# Reading spin-resolved orbital-rotation curves

At a converged restricted open-shell Hartree–Fock (ROHF) solution, single excitations can still couple to the reference. Energy curves against a rotation angle show how, here for triplet s-trans-butadiene in 6-31G.

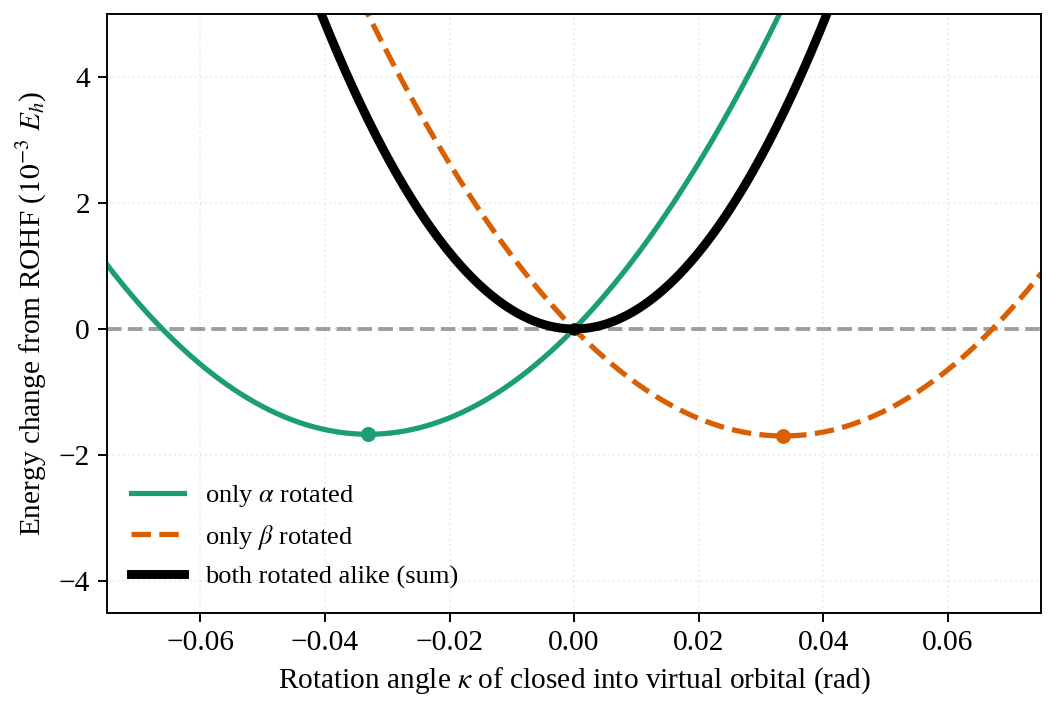

**1. Compare slopes at the origin.** The black curve is level at $\kappa=0$, while the teal and orange curves pass through with opposite slopes. ROHF rotates both spins together, so its stationarity condition constrains only the sum of the slopes. Each separate slope is $2f_\sigma$, where $f_\sigma$ is the coupling of the determinant to singles of spin $\sigma$. It survives because α and β electrons feel different exchange with the two unpaired α electrons.

**2. Get the coupling from a dot.** Each coloured curve is a parabola,

$$E_\sigma(\kappa)=2f_\sigma\kappa+d_\sigma\kappa^2,$$

so the chord from the origin to its minimum has slope $f_\sigma$, half that of the tangent. Divide the teal dot's height by its horizontal position, remembering the factor $10^{-3}$ on the energy axis: the result is about $0.05\ E_h$. The orange dot gives the same magnitude with the opposite sign.

**3. Get the energy denominator.** Divide the magnitude of the coupling by the dot's distance from $\kappa=0$. This gives $d_\sigma$, between 1.5 and 1.6 $E_h$. The gap between occupied and virtual levels is only about 0.39 $E_h$ for either spin, so the relaxation is carried mainly by excitations well above the gap. With the gap as denominator and the same initial slope, the minimum would lie near $|\kappa|=0.13$, outside the frame, and about four times deeper.

These parabolas are a model, not a scan of determinant energies. Many closed-to-virtual rotations are condensed into one coordinate per spin, with $d_\sigma$ chosen so that the depth at each dot equals that spin's singles energy in second-order perturbation theory. Interactions between the rotations are left out, also in the black sum.

**4. Add the depths, not the curves.** The black curve adds the two energies at the same $\kappa$. At $\kappa=0.03$, what β gains is outweighed by what α loses. Letting each spin go to its own dot requires rotations of opposite sign, a direction that no restricted calculation can take. The two depths then add to the total singles energy.

Compare your sum with $6.0\times10^{-3}\ E_h$, the full relaxation from ROHF to the unrestricted solution of the same spatial symmetry. The singles recover a little over half of it. They are an uncoupled estimate of spin polarization, obtained without reoptimizing the orbitals.

**5. Carry the reading to other references.** For a closed-shell RHF determinant, or a converged unrestricted one, both coloured curves would be level at the origin. Their dots would sit there too, and the second-order singles energy would be zero.